\section{Directional Young's modulus of trigonal and hexagonal crystals}

\subsection{Premises and conventions}

Young's modulus of a crystal is the ratio of a uniaxial stress to the longitudinal strain that it produces along its own axis. Its dependence on the direction of that axis is derived here from four premises.

\begin{itemize}
\item[(P1)] The crystal is homogeneous, unstressed in its reference state, and free of body forces and body couples. Displacement gradients are small, and the symmetric strain $\varepsilon_{ij}$ is linear in the symmetric stress $\sigma_{ij}$. Tension counts as positive.
\item[(P2)] The temperature is held fixed and the macroscopic electric field is held at zero. All elastic constants refer to these conditions, so that neither thermal nor piezoelectric strain enters.
\item[(P3)] The strain derives from a complementary energy density $W(\sigma)$, which is positive for every nonzero stress.
\item[(P4)] Neumann's principle holds: if the orthogonal matrix $R$ belongs to the point group of the crystal, then $W(R\sigma R^{\mathsf T})=W(\sigma)$ for every stress $\sigma$.
\end{itemize}

The axes $x_1,x_2,x_3$ are Cartesian and right-handed. The axis $x_3$ lies along the crystallographic $c$ axis, which is the threefold or sixfold axis of rotation or rotoinversion. In the classes $32$ and $\bar{3}m$ the axis $x_1$ lies along a twofold axis, and in the class $3m$ it is normal to a mirror plane. In the remaining trigonal and hexagonal classes it may have any direction in the basal plane. A direction is given by the unit vector
\begin{equation}
\mathbf{d}=(l,m,n),\qquad l^2+m^2+n^2=1,
\label{eq:dir}
\end{equation}
so that $n$ is the cosine of the angle between $\mathbf{d}$ and the $c$ axis.

With summation over repeated lower-case indices, (P1) and (P3) give
\begin{equation}
\varepsilon_{ij}=S_{ijkh}\,\sigma_{kh},\qquad
W=\tfrac12 S_{ijkh}\,\sigma_{ij}\sigma_{kh}.
\label{eq:hooke}
\end{equation}
The compliance tensor $S_{ijkh}$ is symmetric within each index pair because stress and strain are symmetric. It is symmetric under exchange of the two pairs because it is a second derivative of $W$.

In Voigt notation the pairs $11,22,33,23,13,12$ are numbered $I=1,\dots,6$. Stresses are relabelled without factors, $\sigma_I=\sigma_{ij}$. Strains are engineering strains, $e_I=f_I\varepsilon_{ij}$, with $f_I=1$ for $I=1,2,3$ and $f_I=2$ for $I=4,5,6$. Each shear stress occurs twice in the sum over $k$ and $h$ in Eq.~\eqref{eq:hooke}, which supplies a second factor $f_J$. Hence
\begin{equation}
e_I=\sum_J s_{IJ}\sigma_J,\qquad
2W=\sum_{I,J}s_{IJ}\sigma_I\sigma_J,\qquad
s_{IJ}=f_If_JS_{ijkh}.
\label{eq:voigt}
\end{equation}
In particular $s_{13}=S_{1133}$, $s_{14}=2S_{1123}$ and $s_{44}=4S_{2323}$. The matrix $s_{IJ}$ is symmetric and positive definite, and it has 21 independent elements before the point group is imposed.

\subsection{Young's modulus as an energy}

Consider a prismatic bar with its axis along $\mathbf{d}$. Its end faces are normal to $\mathbf{d}$ and carry the uniform tractions $\pm\sigma_0\mathbf{d}$, and its lateral faces are free. No displacement is prescribed, so the bar may contract sideways and shear. The stress
\begin{equation}
\sigma_{ij}=\sigma_0\,d_id_j
\label{eq:uniax}
\end{equation}
is uniform and therefore satisfies the equations of equilibrium. On a face with outward normal $\boldsymbol{\nu}$ it produces the traction $\sigma_0(\mathbf{d}\cdot\boldsymbol{\nu})\,\mathbf{d}$, which equals the applied load on the ends and vanishes on the lateral faces. The associated strain is uniform and is compatible, since it belongs to the displacement field $\varepsilon_{ij}x_j$. By Kirchhoff's uniqueness theorem, whose condition of positive energy is (P3), this is the solution up to a rigid motion.

The relative elongation of a material line along $\mathbf{d}$ is $\varepsilon_{ij}d_id_j$. Young's modulus is defined by $E(\mathbf{d})=\sigma_0/(\varepsilon_{ij}d_id_j)$, and Eqs.~\eqref{eq:hooke} and \eqref{eq:uniax} turn this definition into
\begin{equation}
\frac{1}{E(\mathbf{d})}=S_{ijkh}\,d_id_jd_kd_h=\frac{2W}{\sigma_0^2}.
\label{eq:energy}
\end{equation}
Thus $E$ is positive and takes the same value for $\mathbf{d}$ and $-\mathbf{d}$. The problem reduces to finding the form of $W$ that the point group allows and evaluating it for the stress \eqref{eq:uniax}.

\subsection{Stress variables adapted to the principal axis}

Introduce two real and two complex combinations of the stress components,
\begin{equation}
\begin{aligned}
p&=\sigma_1+\sigma_2, & q&=\sigma_3,\\
u&=\sigma_5+\mathrm{i}\sigma_4, & w&=\sigma_1-\sigma_2+2\mathrm{i}\sigma_6 .
\end{aligned}
\label{eq:vars}
\end{equation}
They determine the stress completely, because $\sigma_{1,2}=(p\pm\operatorname{Re}w)/2$, $\sigma_3=q$, $\sigma_4=\operatorname{Im}u$, $\sigma_5=\operatorname{Re}u$ and $\sigma_6=\operatorname{Im}w/2$.

A rotation through the angle $\chi$ about $x_3$ replaces $\sigma$ by $R\sigma R^{\mathsf T}$, where
\begin{equation}
R=\begin{pmatrix}\cos\chi&-\sin\chi&0\\ \sin\chi&\cos\chi&0\\ 0&0&1\end{pmatrix}.
\label{eq:rot}
\end{equation}
To find its effect on the new variables, take the column vectors $\boldsymbol{\zeta}=(1,\mathrm{i},0)^{\mathsf T}$ and $\boldsymbol{\eta}=(0,0,1)^{\mathsf T}$. Multiplying out shows that $q=\boldsymbol{\eta}^{\mathsf T}\sigma\boldsymbol{\eta}$, $u=\boldsymbol{\zeta}^{\mathsf T}\sigma\boldsymbol{\eta}$ and $w=\boldsymbol{\zeta}^{\mathsf T}\sigma\boldsymbol{\zeta}$, while $p=\operatorname{tr}\sigma-q$. From Eq.~\eqref{eq:rot}, $R^{\mathsf T}\boldsymbol{\zeta}=\mathrm{e}^{\mathrm{i}\chi}\boldsymbol{\zeta}$ and $R^{\mathsf T}\boldsymbol{\eta}=\boldsymbol{\eta}$. Each factor $\boldsymbol{\zeta}$ therefore contributes one phase factor, and the trace is unchanged, so that
\begin{equation}
p\to p,\qquad q\to q,\qquad
u\to \mathrm{e}^{\mathrm{i}\chi}u,\qquad
w\to \mathrm{e}^{2\mathrm{i}\chi}w .
\label{eq:phase}
\end{equation}
We say that a quantity has weight $g$ if the rotation multiplies it by $\mathrm{e}^{\mathrm{i}g\chi}$. With a bar for complex conjugation, the six variables $p,q,u,\bar u,w,\bar w$ have the weights $0,0,1,-1,2,-2$.

These six variables are linearly independent linear forms in the stress. The quadratic form $W$ is therefore a unique linear combination of their 21 products of degree two. The weight of a product is the sum of the weights of its factors, which sorts the products as follows:
\begin{equation}
\begin{aligned}
g=0:&\quad p^2,\ pq,\ q^2,\ u\bar u,\ w\bar w,\\
g=1:&\quad pu,\ qu,\ \bar u w,\\
g=2:&\quad pw,\ qw,\ u^2,\\
g=3:&\quad uw,\\
g=4:&\quad w^2 .
\end{aligned}
\label{eq:weights}
\end{equation}
The complex conjugates of the eight products of positive weight have the opposite weights and complete the list.

\subsection{Restrictions imposed by the point group}

The inversion, $R=-\mathbf{1}$, leaves every stress unchanged and imposes no condition on $W$. It follows that a rotoinversion imposes the same condition as the corresponding rotation. In particular, a mirror plane acts on $W$ like a twofold axis along its normal.

\paragraph{Threefold axis.}
Every trigonal class contains the rotation with $\chi=2\pi/3$. Because the expansion of $W$ is unique, (P4) requires the coefficient of each product to vanish unless $\mathrm{e}^{2\pi\mathrm{i}g/3}=1$, that is, unless $g$ is a multiple of three. The products that remain are the five of weight zero, together with $uw$ and $\bar u\bar w$. Since $W$ is real, the last two have conjugate coefficients, and
\begin{equation}
\begin{aligned}
2W={}&A_1p^2+2A_2\,pq+A_3q^2+A_4|u|^2+A_5|w|^2\\
&+A_6\operatorname{Im}(uw)+A_7\operatorname{Re}(uw)
\end{aligned}
\label{eq:W}
\end{equation}
with seven real constants. The classes $3$ and $\bar 3$ are generated by the threefold rotation, alone or with the inversion, so they impose no further condition.

To identify the constants, write out the terms with Eq.~\eqref{eq:vars}:
\begin{equation}
\begin{aligned}
|u|^2&=\sigma_4^2+\sigma_5^2,\\
|w|^2&=(\sigma_1-\sigma_2)^2+4\sigma_6^2,\\
\operatorname{Im}(uw)&=(\sigma_1-\sigma_2)\sigma_4+2\sigma_5\sigma_6,\\
\operatorname{Re}(uw)&=(\sigma_1-\sigma_2)\sigma_5-2\sigma_4\sigma_6 .
\end{aligned}
\label{eq:terms}
\end{equation}
In Eq.~\eqref{eq:voigt} the coefficient of $\sigma_I^2$ in $2W$ is $s_{II}$, and that of $\sigma_I\sigma_J$ with $I<J$ is $2s_{IJ}$. Comparison of coefficients gives
\begin{equation}
\begin{aligned}
&s_{11}=s_{22}=A_1+A_5,\qquad s_{12}=A_1-A_5,\\
&s_{13}=s_{23}=A_2,\qquad s_{33}=A_3,\\
&s_{44}=s_{55}=A_4,\qquad s_{66}=4A_5,\\
&s_{14}=-s_{24}=\tfrac12A_6,\qquad s_{56}=A_6,\\
&s_{15}=-s_{25}=\tfrac12A_7,\qquad s_{46}=-A_7 ,
\end{aligned}
\label{eq:ident}
\end{equation}
and the other elements on and above the diagonal vanish. Eliminating the $A$'s yields the relations $s_{66}=2(s_{11}-s_{12})$, $s_{56}=2s_{14}$ and $s_{46}=-2s_{15}$.

\paragraph{Twofold axis or mirror plane.}
With the chosen axes, the classes $32$, $3m$ and $\bar{3}m$ add one condition, that of a twofold rotation about $x_1$. This rotation reverses $x_2$ and $x_3$. It changes the signs of $\sigma_5=\sigma_{13}$ and $\sigma_6=\sigma_{12}$ and leaves the other four stress components unchanged. By Eq.~\eqref{eq:terms} it reverses $\operatorname{Re}(uw)$ and preserves every other term of Eq.~\eqref{eq:W}. Hence $A_7=0$, or $s_{15}=0$, and the compliance matrix is
\begin{equation}
(s_{IJ})=\begin{pmatrix}
s_{11}&s_{12}&s_{13}&s_{14}&0&0\\
s_{12}&s_{11}&s_{13}&-s_{14}&0&0\\
s_{13}&s_{13}&s_{33}&0&0&0\\
s_{14}&-s_{14}&0&s_{44}&0&0\\
0&0&0&0&s_{44}&2s_{14}\\
0&0&0&0&2s_{14}&2(s_{11}-s_{12})
\end{pmatrix}.
\label{eq:smat}
\end{equation}
The operations used so far generate these three groups up to inversion, so the three classes have six independent constants.

\paragraph{Sixfold axis.}
Every hexagonal class contains the rotation with $\chi=\pi/3$ or the corresponding rotoinversion. The weight of each surviving product must then be a multiple of six, and in the list \eqref{eq:weights} this selects $g=0$. Hence $A_6=A_7=0$, and Eq.~\eqref{eq:smat} holds with $s_{14}=0$. The five remaining terms are invariant under every rotation about $x_3$ and under the twofold rotation about $x_1$. They are consequently invariant under a twofold rotation about any basal direction, and under any mirror that contains the $c$ axis or is normal to it. All hexagonal classes therefore have the same five independent constants.

\subsection{The directional modulus}

For the uniaxial stress \eqref{eq:uniax} the Voigt components are
\begin{equation}
(\sigma_1,\dots,\sigma_6)=\sigma_0\,(l^2,\ m^2,\ n^2,\ mn,\ ln,\ lm).
\label{eq:load}
\end{equation}
With $l^2+m^2=1-n^2$ from Eq.~\eqref{eq:dir}, the variables \eqref{eq:vars} become
\begin{equation}
\begin{aligned}
p&=\sigma_0(1-n^2), & q&=\sigma_0n^2,\\
u&=\sigma_0\,n(l+\mathrm{i}m), & w&=\sigma_0(l+\mathrm{i}m)^2 .
\end{aligned}
\label{eq:varsload}
\end{equation}
Since $|l+\mathrm{i}m|^2=1-n^2$, the products that enter the energy are
\begin{equation}
\begin{aligned}
p^2=|w|^2&=\sigma_0^2(1-n^2)^2,\qquad q^2=\sigma_0^2n^4,\\
pq=|u|^2&=\sigma_0^2\,n^2(1-n^2),\\
uw&=\sigma_0^2\,n(l+\mathrm{i}m)^3\\
&=\sigma_0^2\,n\left[l(l^2-3m^2)+\mathrm{i}\,m(3l^2-m^2)\right].
\end{aligned}
\label{eq:products}
\end{equation}
Insert these in Eq.~\eqref{eq:W} and divide by $\sigma_0^2$, as Eq.~\eqref{eq:energy} prescribes. By Eq.~\eqref{eq:ident}, the coefficient of $(1-n^2)^2$ is $A_1+A_5=s_{11}$, and that of $n^2(1-n^2)$ is $2A_2+A_4=2s_{13}+s_{44}$. The remaining coefficients are $A_3=s_{33}$, $A_6=2s_{14}$ and $A_7=2s_{15}$. For the classes $32$, $3m$ and $\bar{3}m$, where $s_{15}=0$, the result is
\begin{equation}
\boxed{\begin{aligned}
\frac1E={}&(1-n^2)^2s_{11}+n^4s_{33}+n^2(1-n^2)(2s_{13}+s_{44})\\
&+2mn(3l^2-m^2)\,s_{14}.
\end{aligned}}
\label{eq:main}
\end{equation}
Setting $s_{14}=0$ gives the result for every hexagonal class,
\begin{equation}
\frac{1}{E_{\mathrm{hex}}}=(1-n^2)^2s_{11}+n^4s_{33}+n^2(1-n^2)(2s_{13}+s_{44}).
\label{eq:hex}
\end{equation}
For the classes $3$ and $\bar 3$ the term $2ln(l^2-3m^2)s_{15}$ is added to the right side of Eq.~\eqref{eq:main}. These results hold under (P1)--(P4), for the stated axes, with engineering shear strains, and for a bar that is free to contract and shear.

The constant $s_{12}$ has cancelled, and $s_{13}$ and $s_{44}$ enter through a single combination. The function $E(\mathbf{d})$ in Eq.~\eqref{eq:main} is thus fixed by four quantities: $s_{11}$, $s_{33}$, $s_{14}$ and
\begin{equation}
K=2s_{13}+s_{44}.
\label{eq:K}
\end{equation}

\subsection{Angular dependence and the sign of $s_{14}$}

Write $l=\sin\theta\cos\varphi$, $m=\sin\theta\sin\varphi$ and $n=\cos\theta$, with the polar angle $\theta$ measured from $x_3$ and the azimuth $\varphi$ from $x_1$ towards $x_2$. Then $(l+\mathrm{i}m)^3=\sin^3\theta\,\mathrm{e}^{3\mathrm{i}\varphi}$, and Eq.~\eqref{eq:main} reads
\begin{equation}
\begin{aligned}
\frac1E={}&s_{11}\sin^4\theta+s_{33}\cos^4\theta+K\sin^2\theta\cos^2\theta\\
&+2s_{14}\sin^3\theta\cos\theta\,\sin3\varphi .
\end{aligned}
\label{eq:polar}
\end{equation}
Along the $c$ axis $E=1/s_{33}$, and in every basal direction $E=1/s_{11}$. The last term averages to zero over $\varphi$, so the azimuthal mean of $1/E$ has the hexagonal form \eqref{eq:hex}. The derivative of $\sin^3\theta\cos\theta$ is $\sin^2\theta\,(3\cos^2\theta-\sin^2\theta)$, which vanishes at $\theta=\pi/3$ and $2\pi/3$, where the function takes its extreme values $\pm3\sqrt3/16$. The trigonal term therefore shifts $1/E$ from its azimuthal mean by at most $(3\sqrt3/8)|s_{14}|$.

In the classes $3$ and $\bar3$, the factor $s_{14}\sin3\varphi$ in Eq.~\eqref{eq:polar} is replaced by $s_{14}\sin3\varphi+s_{15}\cos3\varphi$. With $s_{14}=\rho\cos3\varphi_0$ and $s_{15}=-\rho\sin3\varphi_0$, this sum equals $\rho\sin3(\varphi-\varphi_0)$. Turning the axes through $\varphi_0$ about $x_3$ thus restores the form \eqref{eq:main}, with $\rho$ in place of $s_{14}$.

The convention for the axes leaves the sign of $s_{14}$ open. A half turn of the axes about $x_3$ keeps $x_1$ on the same twofold axis or mirror normal, and by Eq.~\eqref{eq:phase} it reverses $u$ and preserves $p$, $q$ and $w$. The energy of a given physical stress cannot depend on the axes, so $s_{14}$ changes sign and the other five constants keep their values. The cosines $l$ and $m$ of a given physical direction change sign as well, and Eq.~\eqref{eq:main} returns the same modulus. The constant $s_{14}$ and the direction cosines must therefore refer to the same axes.

To locate the extrema in the hexagonal case, put $z=n^2$. Equation~\eqref{eq:hex} then has the form
\begin{equation}
\begin{aligned}
F(z)&=P(1-z)^2+Mz(1-z)+Qz^2\\
&=P-(2P-M)z+(P+Q-M)z^2
\end{aligned}
\label{eq:quad}
\end{equation}
on $0\le z\le1$, with $P=s_{11}$, $Q=s_{33}$ and $M=K$. For $P+Q\ne M$ the derivative vanishes at $z_*$, where
\begin{equation}
z_*=\frac{2P-M}{2(P+Q-M)},\qquad
F(z_*)=\frac{4PQ-M^2}{4(P+Q-M)}.
\label{eq:ext}
\end{equation}
The derivative is linear in $z$ and has the end values $F'(0)=M-2P$ and $F'(1)=2Q-M$. If $M$ is smaller than both $2P$ and $2Q$, the derivative passes from negative to positive, so $z_*$ lies inside the interval and the modulus $1/F$ has a maximum there. If $M$ is larger than both, the modulus has an interior minimum. In the other cases the modulus is monotonic in $z$, and it is constant when $2P=2Q=M$.

\subsection{Compliances in terms of stiffnesses}

The stiffness matrix $c_{IJ}$ is the inverse of $s_{IJ}$, so that $\sigma_I=\sum_Jc_{IJ}e_J$. Taking the sum and the difference of the first two rows of Eq.~\eqref{eq:smat} splits Hooke's law into three pairs of equations. The first two pairs are
\begin{equation}
\begin{pmatrix}e_1+e_2\\ e_3\end{pmatrix}
=\begin{pmatrix}s_{11}+s_{12}&2s_{13}\\ s_{13}&s_{33}\end{pmatrix}
\begin{pmatrix}\sigma_1+\sigma_2\\ \sigma_3\end{pmatrix},
\label{eq:block1}
\end{equation}
\begin{equation}
\begin{pmatrix}e_1-e_2\\ e_4\end{pmatrix}
=\begin{pmatrix}s_{11}-s_{12}&2s_{14}\\ s_{14}&s_{44}\end{pmatrix}
\begin{pmatrix}\sigma_1-\sigma_2\\ \sigma_4\end{pmatrix}.
\label{eq:block2}
\end{equation}
The third pair gives $(e_6,e_5)$ in terms of $(2\sigma_6,\sigma_5)$ through the same matrix as in Eq.~\eqref{eq:block2}. Matrices of this form keep their form on inversion:
\begin{equation}
\begin{pmatrix}a&2b\\ b&t\end{pmatrix}^{-1}
=\frac{1}{at-2b^2}\begin{pmatrix}t&-2b\\ -b&a\end{pmatrix}.
\label{eq:inv}
\end{equation}
The inverse relations are therefore Eqs.~\eqref{eq:block1} and \eqref{eq:block2} with stresses and strains exchanged and $c$ written for $s$. The third pair then gives $c_{55}=c_{44}$, $c_{56}=c_{14}$ and $c_{66}=(c_{11}-c_{12})/2$. Define the determinants of the two stiffness blocks,
\begin{equation}
\Delta_1=(c_{11}+c_{12})c_{33}-2c_{13}^2,\qquad
\Delta_2=(c_{11}-c_{12})c_{44}-2c_{14}^2 .
\label{eq:dets}
\end{equation}
Applying Eq.~\eqref{eq:inv} to these blocks gives $s_{11}+s_{12}=c_{33}/\Delta_1$ and $s_{11}-s_{12}=c_{44}/\Delta_2$, and altogether
\begin{equation}
\begin{aligned}
s_{11}&=\frac12\left(\frac{c_{33}}{\Delta_1}+\frac{c_{44}}{\Delta_2}\right), &
s_{12}&=\frac12\left(\frac{c_{33}}{\Delta_1}-\frac{c_{44}}{\Delta_2}\right),\\
s_{13}&=-\frac{c_{13}}{\Delta_1}, & s_{33}&=\frac{c_{11}+c_{12}}{\Delta_1},\\
s_{14}&=-\frac{c_{14}}{\Delta_2}, & s_{44}&=\frac{c_{11}-c_{12}}{\Delta_2}.
\end{aligned}
\label{eq:sc}
\end{equation}

The same splitting expresses (P3) in terms of the stiffnesses. Inserting the inverse relations in $2W=\sum_I\sigma_Ie_I$ gives
\begin{equation}
\begin{aligned}
2W={}&\tfrac12(c_{11}+c_{12})(e_1+e_2)^2+2c_{13}(e_1+e_2)e_3+c_{33}e_3^2\\
&+\tfrac12(c_{11}-c_{12})(e_1-e_2)^2+2c_{14}(e_1-e_2)e_4+c_{44}e_4^2\\
&+\tfrac12(c_{11}-c_{12})e_6^2+2c_{14}e_6e_5+c_{44}e_5^2 .
\end{aligned}
\label{eq:Wc}
\end{equation}
The three lines are quadratic forms in separate pairs of variables, with determinants $\Delta_1/2$, $\Delta_2/2$ and $\Delta_2/2$. By Sylvester's criterion, (P3) is equivalent to
\begin{equation}
c_{33}>0,\qquad c_{44}>0,\qquad \Delta_1>0,\qquad \Delta_2>0 .
\label{eq:stab}
\end{equation}
It follows that $s_{14}$ and $c_{14}$ have opposite signs and vanish together. Through $\Delta_2$, both $s_{11}$ and $s_{44}$ increase with $c_{14}^2$ when the other stiffnesses are fixed, whereas $s_{13}$ and $s_{33}$ do not depend on $c_{14}$.

\subsection{Modulus of a rotated Y-cut plate}

A rotated Y cut is a plate whose normal is obtained by turning $x_2$ towards $x_3$, about $x_1$, through an angle $\beta$. Its right-handed frame is
\begin{equation}
\mathbf{X}'=(1,0,0),\quad
\mathbf{Y}'=(0,\cos\beta,\sin\beta),\quad
\mathbf{Z}'=(0,-\sin\beta,\cos\beta),
\label{eq:frame}
\end{equation}
with $\mathbf{Y}'$ the normal. The direction in the plate at the angle $\psi$ from $\mathbf{X}'$ is $\mathbf{d}=\mathbf{X}'\cos\psi+\mathbf{Z}'\sin\psi$. Its cosines are $l=\cos\psi$, $m=-\sin\psi\sin\beta$ and $n=\sin\psi\cos\beta$. Now putting $z=\sin^2\psi$, we have
\begin{equation}
\begin{aligned}
n^2&=z\cos^2\beta,\qquad 1-n^2=(1-z)+z\sin^2\beta,\\
2mn(3l^2-m^2)&=-6z(1-z)\sin\beta\cos\beta+2z^2\sin^3\beta\cos\beta .
\end{aligned}
\label{eq:platecos}
\end{equation}
Inserting these in Eq.~\eqref{eq:main} and collecting the terms in $(1-z)^2$, $z(1-z)$ and $z^2$ gives
\begin{equation}
\frac{1}{E(\psi)}=s_{11}\cos^4\psi+K'\sin^2\psi\cos^2\psi+s'_Z\sin^4\psi ,
\label{eq:plate}
\end{equation}
where
\begin{equation}
\begin{aligned}
K'={}&2s_{11}\sin^2\beta+K\cos^2\beta-6s_{14}\sin\beta\cos\beta,\\
s'_Z={}&s_{11}\sin^4\beta+s_{33}\cos^4\beta+K\sin^2\beta\cos^2\beta\\
&+2s_{14}\sin^3\beta\cos\beta .
\end{aligned}
\label{eq:platecoef}
\end{equation}
Equation~\eqref{eq:plate} has the form \eqref{eq:quad} with $P=s_{11}$, $Q=s'_Z$ and $M=K'$, so Eq.~\eqref{eq:ext} locates its stationary value. Along the normal, $l=0$, $m=\cos\beta$ and $n=\sin\beta$, and Eq.~\eqref{eq:main} gives
\begin{equation}
\begin{aligned}
\frac{1}{E(\mathbf{Y}')}={}&s_{11}\cos^4\beta+s_{33}\sin^4\beta+K\sin^2\beta\cos^2\beta\\
&-2s_{14}\cos^3\beta\sin\beta .
\end{aligned}
\label{eq:normal}
\end{equation}
In Eqs.~\eqref{eq:platecoef} and \eqref{eq:normal} the terms in $s_{14}$ are odd in $\beta$ and the others are even. Reversing the sign of $c_{14}$ at fixed $\beta$ is therefore equivalent to cutting the plate at $-\beta$.

\subsection{Numerical illustration: an AT-cut quartz blank}

We specify the AT-cut blank as a rotated Y cut with $\beta=35.25^\circ$. The space groups $P3_121$ and $P3_221$ listed for $\alpha$-quartz (Sutter 2016) belong to the class $32$, so Eq.~\eqref{eq:main} applies. Compiled values for quartz at 298~K (Xie 2023) are $c_{11}=86.79$~GPa, $c_{12}=6.986$~GPa, $c_{13}=11.75$~GPa, $c_{33}=105.49$~GPa and $c_{44}=58.32$~GPa. We take them as the constants under the conditions (P2). For the sixth constant we use an assumed value, $c_{14}=-18$~GPa in the axes of Eq.~\eqref{eq:frame}. Every result below that depends on $c_{14}$ belongs to this model of the blank and is not a measured property of quartz.

Equation~\eqref{eq:dets} gives $\Delta_1=9616$~GPa$^2$ and $\Delta_2=4006$~GPa$^2$, so the conditions \eqref{eq:stab} are met. From Eq.~\eqref{eq:sc}, in units of TPa$^{-1}$,
\begin{equation}
\begin{aligned}
s_{11}&=12.76, & s_{12}&=-1.79, & s_{13}&=-1.22,\\
s_{33}&=9.75, & s_{44}&=19.92, & s_{14}&=4.49.
\end{aligned}
\label{eq:numbers}
\end{equation}
The modulus along the $c$ axis, $1/s_{33}=102.5$~GPa, is independent of the assumed constant. Equations~\eqref{eq:K} and \eqref{eq:platecoef} give $K=17.48$~TPa$^{-1}$, $K'=7.45$~TPa$^{-1}$ and $s'_Z=11.05$~TPa$^{-1}$.

The first column of moduli below follows from Eqs.~\eqref{eq:plate} and \eqref{eq:normal}. The second repeats the calculation with the sign of $c_{14}$ reversed. The third uses $c_{14}=0$ in Eq.~\eqref{eq:sc}, which gives the hexagonal form \eqref{eq:hex}. All moduli are in GPa.

\begin{center}
\begin{tabular}{lccc}
\hline
Direction & $c_{14}=-18$ GPa & Sign reversed & $c_{14}=0$\\
\hline
$\mathbf{X}'$ ($\psi=0$) & 78.3 & 78.3 & 85.1\\
$\psi=\pi/4$ & 127.9 & 74.3 & 104.5\\
$\mathbf{Z}'$ ($\psi=\pi/2$) & 90.5 & 121.6 & 112.3\\
$\mathbf{Y}'$ (normal) & 127.9 & 74.3 & 104.4\\
\hline
\end{tabular}
\end{center}

Along $\mathbf{X}'$ the trigonal term of Eq.~\eqref{eq:main} vanishes, so the first two columns agree. The third is larger there because $s_{11}$ increases with $c_{14}^2$. With the sign reversed, $K'$ exceeds both $2s_{11}$ and $2s'_Z$, and Eq.~\eqref{eq:ext} gives an in-plane minimum of 72.0~GPa at $\psi=\pm33.8^\circ$.

With the assumed sign, $K'$ is smaller than both $2s_{11}$ and $2s'_Z$, and Eq.~\eqref{eq:ext} gives an in-plane maximum of 128.7~GPa at $\psi=\pm48.0^\circ$. The smallest in-plane modulus then lies at an end of the interval in $z$, and since $s_{11}>s'_Z$ it is the value 78.3~GPa along $\mathbf{X}'$. Within the plane of the model blank, Young's modulus thus varies by a factor of 1.64.

The plot below shows $E(\psi)$ from Eq.~\eqref{eq:plate} for the assumed $c_{14}=-18$~GPa, for the reversed sign and for $c_{14}=0$, with $\beta=35.25^\circ$ and the other five stiffnesses held fixed. The curves for the two signs start from the same value along $\mathbf{X}'$, but the assumed sign leads to a maximum at $\psi=48.0^\circ$ and the reversed sign to a minimum at $\psi=33.8^\circ$. Without the trigonal term the modulus varies less than for either sign.

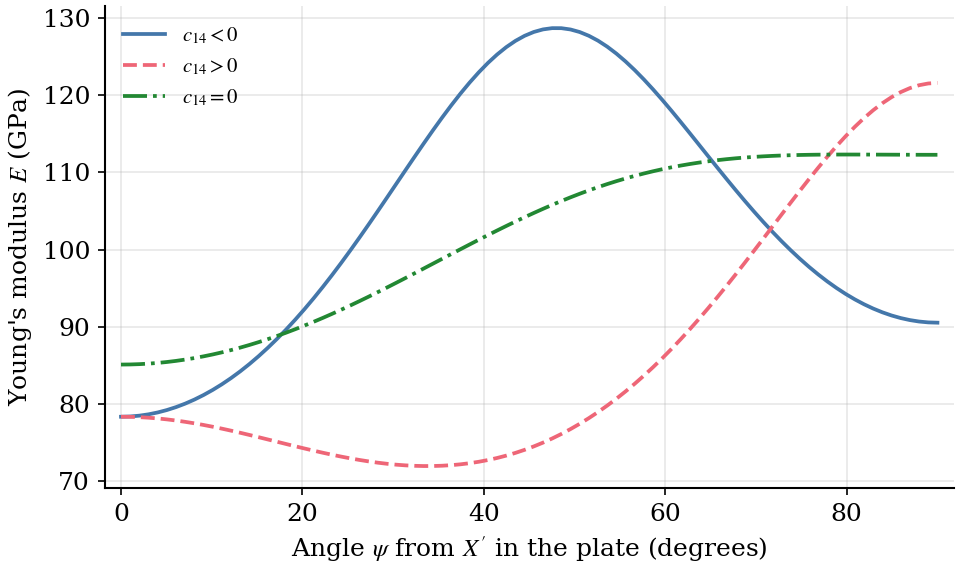

